Overlay error from an asymmetric bottom grating, and the phase at which it vanishes

1. What I want

I read the overlay between two stacked gratings from the difference of their +1 and −1 diffraction intensities, using two targets with opposite built-in shifts. If the bottom grating is asymmetric, the reading at perfect overlay need not be zero. I derive this false overlay and find the condition under which it vanishes.

2. Premises and conventions

P1. The two gratings have the same pitch P along x. A uniform layer separates them. A monochromatic plane wave falls on the stack at normal incidence. The +1 and −1 reflected orders propagate, and their intensities I₊ and I₋ are measured separately, with equal detector gain.

P2. The amplitude in each first order is the coherent sum of two contributions in the same polarization, one diffracted by the top grating and one by the bottom grating. I leave out every path that is diffracted by both gratings.

P3. The top grating is mirror-symmetric. With its mirror plane at x = 0 it contributes the same amplitude to both orders. I choose the common phase so that this amplitude is a real number a > 0.

P4. The bottom grating contributes b(1 + e) exp(iβ) to order +1 and b(1 − e) exp(iβ) to order −1, with b > 0, e real and |e| < 1. The number e is the amplitude asymmetry. The angle β is the phase of the bottom contribution relative to the top one.

P5. The time factor is exp(−iωt). The shift s is the displacement of the top grating towards +x relative to the bottom grating. The overlay OV is the part of s that was not designed in.

P4 contains a choice of origin. Suppose the two bottom contributions had different phases. Moving the x-origin changes these phases by equal and opposite amounts, so I can choose the origin that makes them equal. That origin is the position of the bottom grating from which OV is counted here. The uniform layer preserves the equality: the two orders have lateral wave numbers +2π/P and −2π/P, hence the same vertical wave number, and they gain the same phase in the layer.

Abbreviations:

φ = 2πs/P, ψ = 2πOV/P, δ = 2πd/P, ρ = b/a.

Here d is the built-in shift, with 0 < d < P/4. Thus 0 < δ < π/2, and both sin δ and cos δ are positive. I also require sin β ≠ 0; section 4 shows why.

3. Intensities of the two orders

First I need the effect of a shift on a diffracted amplitude. At normal incidence the incoming wave does not depend on x. Displacing the top grating by s therefore displaces its diffracted field f(x) to f(x − s). Writing the field as a Fourier series,

f(x) = Σₘ cₘ exp(i2πmx/P),

I get

f(x − s) = Σₘ cₘ exp(−i2πms/P) exp(i2πmx/P).

Order m is multiplied by exp(−imφ). The top contribution is thus a exp(−iφ) in order +1 and a exp(+iφ) in order −1. By P2 the total amplitudes are

E₊ = a exp(−iφ) + b(1 + e) exp(iβ),
E₋ = a exp(+iφ) + b(1 − e) exp(iβ).

For real u, v and angles p, q, the identity |u exp(ip) + v exp(iq)|² = u² + v² + 2uv cos(q − p) holds. Applied to both orders it gives

I₊ = a² + b²(1 + e)² + 2ab(1 + e) cos(β + φ),
I₋ = a² + b²(1 − e)² + 2ab(1 − e) cos(β − φ).   (1)

I define the signal A = I₊ − I₋ and subtract term by term.

The a² terms cancel.

The b² terms leave b²[(1 + e)² − (1 − e)²] = 4b²e.

The interference terms leave

2ab[cos(β + φ) − cos(β − φ)] + 2abe[cos(β + φ) + cos(β − φ)].

The first bracket is −2 sin β sin φ and the second is 2 cos β cos φ. Therefore

A(φ) = 4b²e − 4ab sin β sin φ + 4abe cos β cos φ.   (2)

No power of e has been dropped. The asymmetry enters in two ways. The term 4b²e is an offset that does not depend on the shift; it is the intensity difference that the bottom grating would give alone. The term with cos β cos φ is even in φ and comes from interference with the top grating.

4. The two-bias estimate

The estimate is built for symmetric gratings. With e = 0, equation (2) becomes

A = K sin φ, with K = −4ab sin β.

If sin β = 0, this signal vanishes for every shift and carries no overlay information. This is the reason for requiring sin β ≠ 0.

K is unknown, so one target is not enough. I use two targets with the same K and the shifts s = OV + d and s = OV − d. Let A₁ and A₂ be their signals. For symmetric gratings

A₁ = K sin(ψ + δ), A₂ = K sin(ψ − δ).

Half the sum and half the difference are

(A₁ + A₂)/2 = K sin ψ cos δ,
(A₁ − A₂)/2 = K cos ψ sin δ.

For |ψ| < π/2 the difference is nonzero. Dividing removes K:

(A₁ + A₂)/(A₁ − A₂) = tan ψ / tan δ.

So I define the estimate, with the principal arctangent, as

OV_est = (P/2π) arctan[ tan δ · (A₁ + A₂)/(A₁ − A₂) ].   (3)

For e = 0 and |OV| < P/4 it returns the true overlay. I now keep this same rule and feed it the signals of the asymmetric stack.

5. The reading at true overlay zero

At OV = 0 the two phases are φ = +δ and φ = −δ. From (2),

A₁ = 4b²e − 4ab sin β sin δ + 4abe cos β cos δ,
A₂ = 4b²e + 4ab sin β sin δ + 4abe cos β cos δ.

The terms even in φ survive in the sum, and the odd term survives in the difference:

A₁ + A₂ = 8b²e + 8abe cos β cos δ,
A₁ − A₂ = −8ab sin β sin δ.

The difference is nonzero by the premises. I form the argument of the arctangent in (3):

tan δ · (A₁ + A₂)/(A₁ − A₂)
= −(sin δ/cos δ) · e(b² + ab cos β cos δ)/(ab sin β sin δ)
= −e[ρ/cos δ + cos β]/sin β.

With

κ = ρ/cos δ and g(β) = (κ + cos β)/sin β,

the reading is

OV_est = −(P/2π) arctan[e g(β)].   (4)

Within the premises this holds for every |e| < 1, since no expansion has been made. The true overlay is zero, so (4) is the overlay error itself.

6. First order in e

I write y = |e g|. The difference between y and its arctangent is

y − arctan y = ∫₀^y t²/(1 + t²) dt.

The integrand lies between 0 and t², so

0 ≤ y − arctan y ≤ y³/3.

At fixed β the remainder is therefore of third order in e. To first order,

OV_est ≈ −(Pe/2π) [(b/a)/cos(2πd/P) + cos β]/sin β,   (5)

and its magnitude is

|OV_est| ≈ (P|e|/2π) |[(b/a)/cos(2πd/P) + cos β]/sin β|.   (6)

Replacing (4) by (5) changes the error by at most (P/2π) y³/3.

The two terms in the bracket have separate origins. To see the second, I combine the φ-dependent part of (2) into a single sine:

−4ab[sin β sin φ − e cos β cos φ] = −4abR sin(φ − η),

with R cos η = sin β and R sin η = e cos β. Dividing these gives tan η = e cot β. The interference part is thus a sine curve displaced by η, and by itself it makes the estimate read −η in phase at true overlay zero. To first order this is −e cot β, the cos β term of (5).

The remaining term, −eκ/sin β, comes from the offset 4b²e. The offset raises A₁ and A₂ equally and so enters their sum. Its weight contains 1/cos δ because the sum of the symmetric signals responds to overlay in proportion to cos δ. The interference part carries the same factor cos δ in the sum, where it cancels. This is why d enters one term and not the other.

7. The zero

The arctangent vanishes where its argument does. For e ≠ 0 and sin β ≠ 0, equation (4) therefore gives zero error if and only if

cos β₀ = −κ = −(b/a)/cos(2πd/P).   (7)

At this phase the offset and the displaced sine cancel. Because (4) was used and not its linear form, the cancellation at OV = 0 holds for every |e| < 1, and β₀ does not depend on e.

The condition must be attainable with sin β₀ ≠ 0. Since κ > 0, that requires κ < 1, or

b/a < cos(2πd/P).   (8)

For b < a this is the same as

d < (P/2π) arccos(b/a).   (9)

For b ≥ a no allowed d satisfies (8), because cos δ < 1.

To count the zeros I differentiate g:

g′(β) = [−sin²β − (κ + cos β) cos β]/sin²β = −(1 + κ cos β)/sin²β.   (10)

If κ < 1, the numerator 1 + κ cos β is positive, so g falls steadily on 0 < β < π. It has one zero there, β₀ = arccos(−κ), which lies between π/2 and π. Since g(2π − β) = −g(β), the second zero in a full turn is 2π − β₀.

If κ > 1, there is no zero. On 0 < β < π the function g is positive and grows without bound at both ends. By (10) its one stationary point is at cos β = −1/κ, which is therefore the minimum. There sin β = √(1 − 1/κ²), and

g_min = (κ − 1/κ)/√(1 − 1/κ²) = √(κ² − 1).

The smallest first-order error magnitude is then (P|e|/2π)√(κ² − 1).

In the limiting case κ = 1, the half-angle formulas give g = cot(β/2). This tends to zero as β → π, where sin β also tends to zero and the symmetric signal is lost. The zero is approached and not attained.

8. Signal and slope at the zero

A zero error is useful if the overlay signal survives there. At β₀ the amplitude of the symmetric signal is

|K| = 4ab|sin β₀| = 4ab√(1 − κ²).

At fixed a and b its largest value over β is 4ab. The fraction kept at the zero is therefore √(1 − κ²), which is nonzero whenever (8) holds.

For the effect of a small phase deviation I put cos β₀ = −κ into (10):

g′(β₀) = −(1 − κ²)/(1 − κ²) = −1.

So near the zero, to first order in e and in β − β₀,

OV_est ≈ (Pe/2π)(β − β₀).   (11)

This slope contains neither b/a nor d. Those two quantities set the position of the zero and not the slope through it.

9. What remains of the zero when the overlay is not zero

I repeat the calculation for |ψ| < π/2. With φ = ψ ± δ in (2), the addition formulas give

A₁ + A₂ = 8b²e + 8ab cos δ (e cos β cos ψ − sin β sin ψ),
A₁ − A₂ = −8ab sin δ (sin β cos ψ + e cos β sin ψ).

The argument of the arctangent in (3) becomes N/D, with

N = sin β sin ψ − e(cos β cos ψ + κ),
D = sin β cos ψ + e cos β sin ψ.

At e = 0 this is tan ψ, as it must be. The derivative of arctan(N/D) with respect to e is (N′D − ND′)/(N² + D²), where the prime now means d/de. At e = 0,

N² + D² = sin²β,
N′D − ND′ = −sin β[(cos β cos ψ + κ) cos ψ + cos β sin²ψ]
= −sin β[cos β + κ cos ψ].

Hence, to first order in e,

OV_est − OV ≈ −(Pe/2π)[cos β + κ cos ψ]/sin β.   (12)

For ψ = 0 this returns (5). If I hold the phase at β₀ from (7) while the overlay differs from zero, then cos β₀ + κ cos ψ = −κ(1 − cos ψ), and the first-order error left over is

(Pe/2π) κ(1 − cos ψ)/sin β₀.

For small ψ it grows as ψ², because 1 − cos ψ = 2 sin²(ψ/2). The zero at true OV = 0 therefore stays a zero to first order in the overlay.

10. Numerical illustration: a weak buried grating

I take b/a = 0.2. The remaining parameters are assumed for a model stack: pitch P = 600 nm, built-in shift d = 20 nm, asymmetry e = 0.05 and, to begin with, phase β = 60°.

The bias phase is δ = 0.209 rad, so κ = 0.2045. In units of a², equation (2) gives the signals

A₁ = −0.1165, A₂ = 0.1716.

The estimate (3) formed from these two signals is

OV_est = −3.882 nm,

although the true overlay is zero. The first-order formula (5) gives −3.884 nm. The bound of section 6 on the difference between the two is 0.0021 nm.

Now I look for the zero. Condition (8) holds, since b/a = 0.2 is less than cos δ = 0.9781. By (9), the zero exists in this model for built-in shifts below 131 nm. For the chosen d it lies at

β₀ = arccos(−κ) = 101.8°,

and the second one at 258.2°. At β₀ the symmetric signal keeps the fraction 0.979 of its largest value over β.

Finally I move the phase 5° above β₀. The full estimate (3) then reads 0.422 nm, and the slope formula (11) gives 0.417 nm. In this model, changing the phase from 60° to β₀ removes the false overlay of 3.88 nm without any change in the asymmetry of the bottom grating.

The reading OV_est at true overlay zero, from the full estimate (3), is plotted against the phase β for three ratios b/a, with P = 600 nm, d = 20 nm and e = 0.05 held fixed. For the two smaller ratios the curve crosses zero, and the crossing lies at a larger phase for the larger of them. For the largest ratio, which violates (8), the reading stays negative over the whole plotted range.

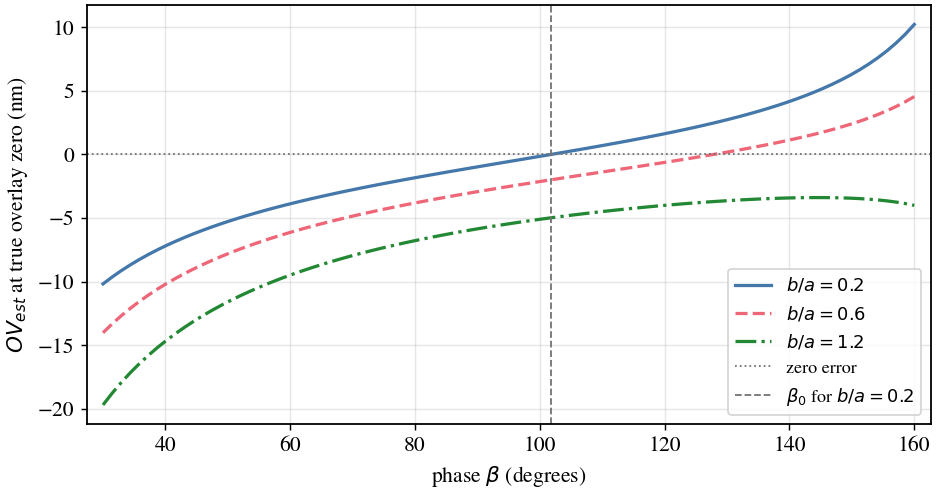

